\section{Nuclear stopping at large reduced energy: one screening shell and exponential screening}
\label{app:nuclear}

For the potential $V=(Z_1Z_2e^2/r)\exp(-r/a)$ the reduced nuclear stopping cross section approaches $[\ln(4\epsilon)-\gamma_E-\tfrac12]/(2\epsilon)$ as the reduced energy $\epsilon$ becomes large, where $\gamma_E=0.5772$ is Euler's constant. The same limit, with the same logarithm and the same constant, follows from a model that can be solved in closed form at every energy: a nucleus screened by one thin shell of charge, of radius $2a\exp(-\gamma_E)$.

\subsection{Premises and reduced variables}
\label{app:premises}

An ion of atomic number $Z_1$, mass $M_1$, speed $v$ and laboratory energy $E=M_1v^2/2$ strikes a free atom at rest, of atomic number $Z_2$ and mass $M_2$. The collisions are binary and elastic, and the motion is classical and nonrelativistic. The impact parameters $b$ are distributed uniformly over the plane normal to the path of the ion. Energy given to electrons is not counted. The interaction is the repulsive central potential
\begin{equation}
V(r)=\frac{A}{r}\,\phi(r/a),\qquad A=Z_1Z_2e^2 ,
\label{eq:potential}
\end{equation}
where $e^2$ is the square of the elementary charge divided by $4\pi\varepsilon_0$, $a$ is a screening length, and the screening function obeys $\phi(0)=1$. With the reduced mass $\mu=M_1M_2/(M_1+M_2)$, the centre-of-mass energy and the reduced variables are
\begin{equation}
E_c=\frac{\mu v^2}{2}=\frac{M_2E}{M_1+M_2},\qquad
\epsilon=\frac{aE_c}{A},\qquad \beta=\frac{b}{a},\qquad \rho=\frac{r}{a}.
\end{equation}

A deflection through the centre-of-mass angle $\theta$ gives the atom the momentum $2\mu v\sin(\theta/2)$, and hence the energy
\begin{equation}
T=T_m\tau,\qquad \tau=\sin^2\frac{\theta}{2},\qquad
T_m=\frac{4M_1M_2}{(M_1+M_2)^2}\,E .
\end{equation}
The nuclear stopping cross section is $S_n=\int_0^\infty T\,2\pi b\,db$, and in a target with $N$ atoms per unit volume the mean energy loss per unit path length is $NS_n$. The reduced cross section $s_n$ is defined by
\begin{equation}
S_n=4\pi aA\,\frac{M_1}{M_1+M_2}\,s_n,\qquad
s_n=2\epsilon\int_0^\infty\tau\,\beta\,d\beta .
\label{eq:sn}
\end{equation}
To compare potentials with different length scales we introduce the dimensionless stopping number
\begin{equation}
L=2\epsilon s_n=\frac{4E_c^2}{A^2}\int_0^\infty\tau\,b\,db,
\qquad
S_n=\frac{2\pi A^2M_1}{M_2E}\,L .
\label{eq:L}
\end{equation}
The prefactor of $L$ in $S_n$ contains no screening length. For a given ion, target and energy, two potentials with the same $L$ therefore give the same stopping.

\subsection{The one-shell model}

Let the ion be a point charge, and let the target nucleus be neutralised by a charge spread uniformly over one rigid, thin sphere of radius $R$. By Gauss's law the force is the Coulomb force $A/r^2$ inside the sphere and zero outside. The potential that is continuous and vanishes at infinity is
\begin{equation}
V(r)=A\left(\frac1r-\frac1R\right)\quad (r<R),\qquad V(r)=0\quad(r\ge R).
\label{eq:shell}
\end{equation}
An ion with $b\ge R$ is not deflected. For $b<R$ define
\begin{equation}
\eta=\frac{RE_c}{A},\qquad x=\frac{b}{R},\qquad u=\frac{R}{r},
\end{equation}
and measure the polar angle $\chi$ of the relative position from the point of closest approach. Inside the shell $V/E_c=(u-1)/\eta$, and the conservation of energy and angular momentum gives
\begin{equation}
\left(\frac{du}{d\chi}\right)^2=\frac{1}{x^2}\left(1-\frac{u-1}{\eta}\right)-u^2 .
\label{eq:first}
\end{equation}
Differentiation turns this into the linear equation $d^2u/d\chi^2+u=-1/(2\eta x^2)$, whose solution even in $\chi$ is
\begin{equation}
u=B\cos\chi-\frac{1}{2\eta x^2}.
\end{equation}
The orbit crosses the shell at $\chi=\pm\chi_1$. There $u=1$, and Eq.~\eqref{eq:first} gives $|du/d\chi|=\sqrt{1-x^2}/x$. These two conditions read $B\cos\chi_1=1+1/(2\eta x^2)$ and $B\sin\chi_1=\sqrt{1-x^2}/x$, so that
\begin{equation}
\tan\chi_1=\frac{2\eta x\sqrt{1-x^2}}{1+2\eta x^2}.
\end{equation}

On the straight incoming path the radius vector turns through $\arcsin x$ before it reaches the shell, and the outgoing path is the mirror image of the incoming one. The deflection is thus $\theta=\pi-2(\chi_1+\arcsin x)$, or $\theta/2=\arccos x-\chi_1$. The subtraction formula for the tangent yields
\begin{equation}
\tan\frac{\theta}{2}=\frac{\sqrt{1-x^2}}{(2\eta+1)\,x},\qquad
\tau=\frac{1-x^2}{1+\Lambda x^2},\qquad \Lambda=4\eta(\eta+1).
\label{eq:angle}
\end{equation}
When $R\to\infty$ at fixed $b$ and $E_c$, we have $x\to0$ and $(2\eta+1)x\to2E_cb/A$. Equation~\eqref{eq:angle} then becomes Rutherford's law,
\begin{equation}
\tan\frac{\theta}{2}=\frac{A}{2E_cb}=\frac{1}{2\epsilon\beta},\qquad
\tau_C=\frac{1}{1+4\epsilon^2\beta^2}.
\label{eq:rutherford}
\end{equation}

We insert Eq.~\eqref{eq:angle} in Eq.~\eqref{eq:L} and put $y=x^2$. Writing the numerator as $1-y=[(1+\Lambda)-(1+\Lambda y)]/\Lambda$ splits the integral into a logarithm and a constant:
\begin{equation}
L_{\rm sh}=2\eta^2\int_0^1\frac{1-y}{1+\Lambda y}\,dy
=\frac{2\eta^2}{\Lambda^2}\left[(1+\Lambda)\ln(1+\Lambda)-\Lambda\right].
\end{equation}
Since $1+\Lambda=(2\eta+1)^2$, the stopping number of the model at any $\eta>0$ is
\begin{equation}
L_{\rm sh}(\eta)=\frac{(2\eta+1)^2}{4(\eta+1)^2}\,\ln(2\eta+1)-\frac{\eta}{2(\eta+1)} .
\label{eq:Lsh}
\end{equation}
Expansion of each factor in powers of $1/\eta$ gives
\begin{equation}
L_{\rm sh}=\ln(2\eta)-\frac12-\frac{\ln(2\eta)-1}{\eta}+O\!\left(\frac{\ln\eta}{\eta^2}\right).
\label{eq:Lshexp}
\end{equation}
The argument $2\eta$ of the logarithm is the ratio of the shell radius to $A/(2E_c)$, the impact parameter at which Rutherford's law gives a right-angle deflection. The logarithm comes from the term $1$ in the numerator $1-y$, that is, from Coulomb scattering cut off at $b=R$. The constant $-\tfrac12$ comes from the term $-y$, which describes the weakening of the deflection as $b$ approaches $R$.

\subsection{Matching for a general screening function}
\label{app:matching}

The force derived from Eq.~\eqref{eq:potential} is $Af(\rho)/r^2$, where $f=\phi-\rho\,d\phi/d\rho$. We take $0\le f\le1$, with $1-f=O(\rho^2)$ at small $\rho$ and with $f$ and $\phi$ falling at least exponentially at large $\rho$. Integration of the force inward from infinity then shows that $0\le V\le A/r$. For large $\epsilon$ we divide the collisions at the reduced impact parameter $\beta_1=\epsilon^{-1/2}$, which satisfies
\begin{equation}
\epsilon^{-1}\ll\beta_1\ll1 .
\end{equation}

In a distant collision, $\beta>\beta_1$, the ratio $V/E_c$ is at most $1/(\epsilon\beta_1)=\epsilon^{-1/2}$ along the whole orbit. To first order in this ratio the angle is the transverse impulse, accumulated along the undeflected straight line, divided by the momentum $\mu v$. Let $a\zeta$ be the distance along that line, so that $\rho^2=\beta^2+\zeta^2$. The transverse force is $-\partial V/\partial b$, and
\begin{equation}
\theta=\frac{g(\beta)}{\epsilon\beta},\qquad
g(\beta)=-\frac{\beta}{2}\,\frac{d}{d\beta}\int_{-\infty}^{\infty}\frac{\phi(\rho)}{\rho}\,d\zeta
=\int_0^{\pi/2}f\!\left(\frac{\beta}{\cos\psi}\right)\cos\psi\,d\psi ,
\label{eq:g}
\end{equation}
where the last form follows from $\zeta=\beta\tan\psi$. The function $g$ is the ratio of the screened impulse to the Coulomb impulse and lies between $0$ and $1$. Hence $\theta\le\epsilon^{-1/2}$, and to the same order
\begin{equation}
\tau_I=\frac{\theta^2}{4}=\frac{g^2(\beta)}{4\epsilon^2\beta^2}.
\label{eq:impulse}
\end{equation}

For a close collision, $\beta<\beta_1$, consider the intermediate radius $\rho_1=\epsilon^{-1/4}$. Inside it the force differs from the Coulomb force by a fraction of order $\rho_1^2=\epsilon^{-1/2}$. Outside it the transverse impulse, screened or not, adds an angle of order $\beta/(\epsilon\rho_1^2)$ at most. Relative to the angle of Eq.~\eqref{eq:rutherford}, this too is at most of order $\epsilon^{-1/2}$. To leading order the close collisions therefore follow Rutherford's law.

Using $\tau_C$ below $\beta_1$ and $\tau_I$ above it in Eq.~\eqref{eq:L}, we obtain the matched stopping number
\begin{equation}
L_{\rm m}=\frac12\ln\left(1+4\epsilon^2\beta_1^2\right)+\int_{\beta_1}^\infty g^2(\beta)\,\frac{d\beta}{\beta}.
\label{eq:matched}
\end{equation}
Each term grows as $\ln\epsilon$, so relative corrections of order $\epsilon^{-1/2}$ change the sum by an amount that vanishes as $\epsilon\to\infty$. In this limit the first term approaches $\ln(2\epsilon)+\ln\beta_1$, and
\begin{equation}
L=\ln(2\epsilon)+C+o(1),\qquad
C=\lim_{\beta_1\to0}\left[\ln\beta_1+\int_{\beta_1}^\infty g^2(\beta)\,\frac{d\beta}{\beta}\right].
\label{eq:general}
\end{equation}
The limit that defines $C$ exists. The premises on $f$ imply $1-f\le k\rho$ for some constant $k$, so Eq.~\eqref{eq:g} gives $1-g\le\pi k\beta/2$, and the divergence of the integral at its lower end cancels $\ln\beta_1$. At the upper end $g$ falls at least exponentially. The dividing point has thus dropped out of Eq.~\eqref{eq:general}, and the shape of the screening function enters through the single number $C$.

\subsection{The matching applied to the shell}

The shell has $f=1$ for $r<R$ and $f=0$ beyond, and so meets the premises of Sec.~\ref{app:matching}. The last integral in Eq.~\eqref{eq:g} ends at $\psi=\arccos x$, which gives $g=\sqrt{1-x^2}$ for $x<1$ and $g=0$ otherwise. With the choice $a=R$ we have $\epsilon=\eta$ and $\beta=x$. Dividing the two limiting forms by the solution \eqref{eq:angle} gives
\begin{equation}
\frac{\tau_C}{\tau}=\frac{1+\Lambda x^2}{(1-x^2)(1+4\eta^2x^2)},\qquad
\frac{\tau_I}{\tau}=1+\frac1\eta+\frac{1}{4\eta^2x^2}.
\end{equation}
Let $\eta>1$, so that the dividing point $x_1=\eta^{-1/2}$ lies inside the shell. Because $\Lambda=4\eta^2(1+1/\eta)$, the first ratio lies between $1$ and $(\eta+1)/(\eta-1)$ for $x<x_1$. For $x>x_1$ the second lies between $1$ and $1+5/(4\eta)$, and hence within the same bounds. Integration over the impact parameter preserves these inequalities:
\begin{equation}
L_{\rm sh}\le L_{\rm m}\le\frac{\eta+1}{\eta-1}\,L_{\rm sh},\qquad
L_{\rm m}=\frac12\ln(1+4\eta)+\frac12\ln\eta-\frac12+\frac{1}{2\eta}.
\label{eq:bounds}
\end{equation}
The error of the matching is at most $2L_{\rm sh}/(\eta-1)$, which tends to zero. Accordingly $L_{\rm m}$ approaches $\ln(2\eta)-\tfrac12$, the first two terms of Eq.~\eqref{eq:Lshexp}.

For an arbitrary choice of $a$ we have $\eta=\epsilon R/a$, and the constant of the shell is $C=\ln(R/a)-\tfrac12$. This takes every real value once as $R$ varies. Any screening function that meets the premises therefore has the same large-$\epsilon$ stopping number as one shell of radius
\begin{equation}
R_*=a\exp\left(C+\tfrac12\right).
\label{eq:Rstar}
\end{equation}

\subsection{Exponential screening}

For $\phi=\exp(-\rho)$ the force factor is $f=(1+\rho)\exp(-\rho)=1-\rho^2/2+\dots$, which falls monotonically from $1$ to $0$ and meets the premises. The substitution $\zeta=\beta\sinh t$ turns the first integral in Eq.~\eqref{eq:g} into a modified Bessel function of the second kind:
\begin{equation}
\int_{-\infty}^\infty\frac{\exp(-\rho)}{\rho}\,d\zeta
=\int_{-\infty}^\infty\exp(-\beta\cosh t)\,dt=2K_0(\beta).
\end{equation}
Since $K_0'=-K_1$, it follows that $g=\beta K_1(\beta)$, and the distant collisions have $\theta=K_1(\beta)/\epsilon$. Their contribution to $L$ from reduced impact parameters above $\beta$ is
\begin{equation}
F(\beta)=\int_\beta^\infty K_1^2(\beta')\,\beta'\,d\beta'
=\frac{\beta^2}{2}\left(K_0^2-K_1^2\right)+\beta K_0K_1 .
\label{eq:F}
\end{equation}
To verify this, use $K_0'=-K_1$ and $(\beta K_1)'=-\beta K_0$. The first term on the right has the derivative $\beta K_0^2$ and the second has the derivative $-\beta K_0^2-\beta K_1^2$. Their sum is $-\beta K_1^2$, and both terms vanish at infinity.

As $\beta\to0$, $\beta K_1\to1$ and $K_0$ approaches $\ln(2/\beta)-\gamma_E$. The first term of Eq.~\eqref{eq:F} then tends to $-\tfrac12$ and the second to $K_0$, so that
\begin{equation}
F(\beta)=\ln\frac{2}{\beta}-\gamma_E-\frac12+o(1),\qquad
C=\ln2-\gamma_E-\frac12 .
\end{equation}
Equation~\eqref{eq:general} now gives $L=L_\infty+o(1)$, with
\begin{equation}
L_\infty=\ln(4\epsilon)-\gamma_E-\frac12,\qquad
s_n=\frac{\ln(4\epsilon)-\gamma_E-\frac12}{2\epsilon}+o\!\left(\frac1\epsilon\right).
\label{eq:result}
\end{equation}
This holds for $\epsilon\to\infty$ under the premises of Sec.~\ref{app:premises}. By Eq.~\eqref{eq:Rstar} the equivalent shell has
\begin{equation}
\beta_*=\frac{R_*}{a}=2\exp(-\gamma_E)=1.123,\qquad \eta_*=\beta_*\epsilon .
\label{eq:equiv}
\end{equation}
Indeed $\ln(2\eta_*)-\tfrac12=\ln(4\epsilon)-\gamma_E-\tfrac12$, so the closed form \eqref{eq:Lsh} at this radius has Eq.~\eqref{eq:result} as its limit.

The two potentials reach this common limit with different deflections. The shell does not scatter at $b>R_*$, whereas for exponential screening these collisions contribute $F(\beta_*)=0.122$ to $L$. Equality of the two constants $C$ means that the shell makes up this amount at smaller impact parameters:
\begin{equation}
\int_0^{\beta_*}\left[1-\frac{\beta^2}{\beta_*^2}-\beta^2K_1^2(\beta)\right]\frac{d\beta}{\beta}=F(\beta_*).
\end{equation}

\subsection{Exponential screening at finite energy}

To obtain $L$ for exponential screening without matching, we start from the classical scattering integral
\begin{equation}
\frac{\theta}{2}=\frac{\pi}{2}-\int_{\rho_0}^\infty
\left[1-\frac{\exp(-\rho)}{\epsilon\rho}-\frac{\beta^2}{\rho^2}\right]^{-1/2}\frac{\beta\,d\rho}{\rho^2}.
\end{equation}
The reduced distance of closest approach $\rho_0$ is the zero of the bracket, so that $\beta^2=\rho_0^2-\rho_0\exp(-\rho_0)/\epsilon$. Its smallest value $\rho_m$ belongs to the head-on collision and solves $\rho_m\exp\rho_m=1/\epsilon$. With $\rho=\rho_0\cosh t$ the bracket becomes $(\beta/\rho_0)^2(1+D)\tanh^2t$, where
\begin{equation}
D=\frac{1-\exp[-\rho_0(\cosh t-1)]/\cosh t}{(\epsilon\rho_0\exp\rho_0-1)\tanh^2t}.
\end{equation}
The integral of $1/\cosh t$ from zero to infinity is $\pi/2$, and therefore
\begin{equation}
\frac{\theta}{2}=\int_0^\infty\left[1-\frac{1}{\sqrt{1+D}}\right]\frac{dt}{\cosh t}.
\label{eq:orbit}
\end{equation}
Since $\beta^2$ increases with $\rho_0$ above $\rho_m$, we may use $\rho_0$ as the variable in Eq.~\eqref{eq:L}:
\begin{equation}
L_{\rm orb}=2\epsilon^2\int_{\rho_m}^\infty\sin^2\frac{\theta}{2}
\left[2\rho_0-\frac{(1-\rho_0)\exp(-\rho_0)}{\epsilon}\right]d\rho_0 .
\label{eq:Lorb}
\end{equation}
Both integrands are bounded, and we evaluate Eqs.~\eqref{eq:orbit} and \eqref{eq:Lorb} by numerical quadrature.

\subsection{Phosphorus in silicon}

Take a phosphorus ion ($Z_1=15$, $M_1=31$~amu) of energy 2~MeV and a silicon target ($Z_2=14$, $M_2=28$~amu). We assume a screening length of 0.014~nm and an atomic density of 50~nm$^{-3}$; the stopping values below are those of the model with these parameters. The coupling is $A=302$~eV\,nm, the centre-of-mass energy is 949~keV, and the largest energy transfer is $T_m=1.995$~MeV. The reduced energy is $\epsilon=43.9$. The equivalent shell has $R_*=0.0157$~nm and $\eta_*=49.3$.

Table~\ref{tab:L} compares the three stopping numbers at this and at three other reduced energies. In every row the asymptote lies above the orbit integral, and the difference decreases from row to row, to 0.087\% of $L_{\rm orb}$ at $\epsilon=1000$. In every row the closed form of the shell is nearer to the orbit integral than the asymptote is.

The figure below shows how far the asymptote $L_\infty$ lies above the stopping number of the shell, with $R_*/a=1.123$ held fixed, and above the orbit integral at the four energies of the table. The excess over the shell falls with increasing $\epsilon$ and approaches the term $[\ln(2\eta_*)-1]/\eta_*$ of Eq.~\eqref{eq:Lshexp}. The points for exponential screening follow the shell curve closely from $\epsilon=43.9$ upward, while at $\epsilon=10$ the excess is 0.14 for the orbit integral against 0.17 for the shell.

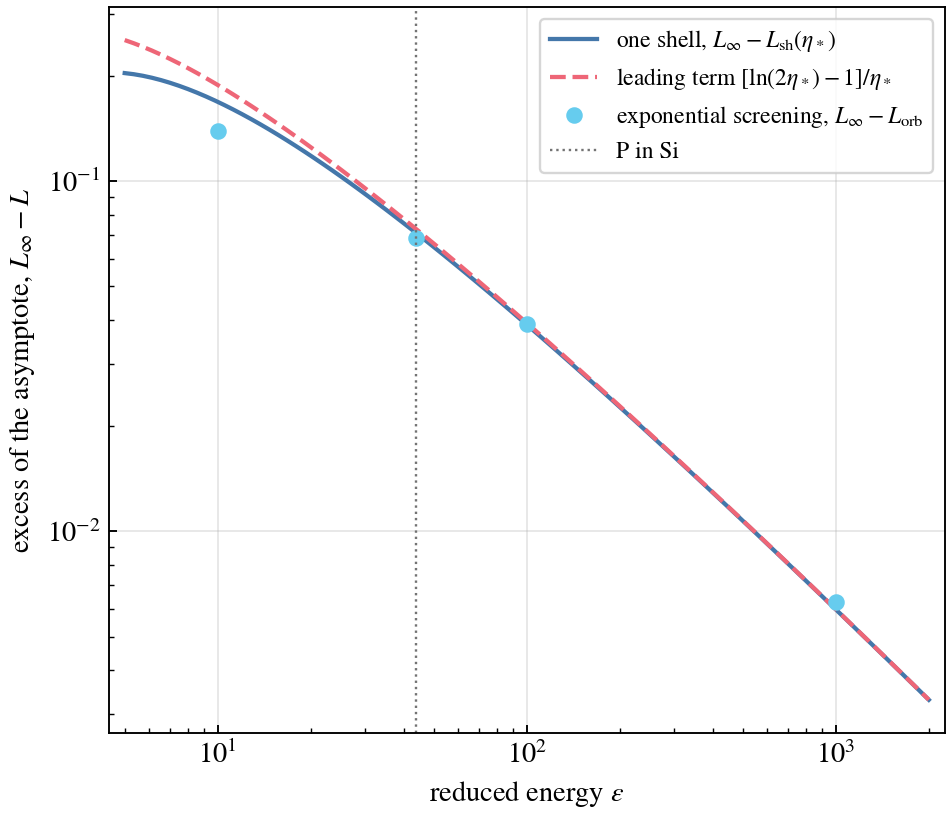

\begin{table}[ht]
\centering
\caption{Stopping number $L=2\epsilon s_n$ from the asymptote \eqref{eq:result}, from the one-shell solution \eqref{eq:Lsh} with the radius \eqref{eq:equiv}, and from the orbit integral \eqref{eq:Lorb} for exponential screening. The second row is the model of 2~MeV phosphorus in silicon.}
\label{tab:L}
\begin{tabular}{rrrr}
\hline
$\epsilon$ & $L_\infty$ & $L_{\rm sh}(\eta_*)$ & $L_{\rm orb}$\\
\hline
10 & 2.612 & 2.443 & 2.472\\
43.9 & 4.092 & 4.021 & 4.023\\
100 & 4.914 & 4.875 & 4.875\\
1000 & 7.217 & 7.211 & 7.211\\
\hline
\end{tabular}
\end{table}

For the phosphorus ion the asymptote exceeds the shell value by 0.071, to be compared with the term $[\ln(2\eta_*)-1]/\eta_*=0.073$ of Eq.~\eqref{eq:Lshexp}. The matched value for the shell is $L_{\rm m}=4.105$, which lies between the bounds 4.021 and 4.187 of Eq.~\eqref{eq:bounds}.

Equation~\eqref{eq:result} gives $s_n=0.0466$, and Eq.~\eqref{eq:sn} converts this to $S_n=1.30$~eV\,nm$^2$. The corresponding energy loss is $NS_n=65.1$~eV/nm. The shell gives 63.9~eV/nm and the orbit integral gives 64.0~eV/nm, so at this energy the asymptotic law overestimates the stopping of the exponential potential by 1.7\%.

The dependence on the assumed screening length and on the energy follows from Eqs.~\eqref{eq:L} and \eqref{eq:result}, in which $S_n\propto L_\infty/E$ and $\epsilon\propto aE$:
\begin{equation}
\frac{\partial\ln S_n}{\partial\ln a}=\frac{1}{L_\infty},\qquad
\frac{\partial\ln S_n}{\partial\ln E}=-1+\frac{1}{L_\infty}.
\end{equation}
For the phosphorus ion these logarithmic slopes are $0.244$ and $-0.756$. Doubling the screening length, or equivalently the radius of the shell, adds $\ln2$ to $L_\infty$ and raises the asymptotic stopping by 17\%.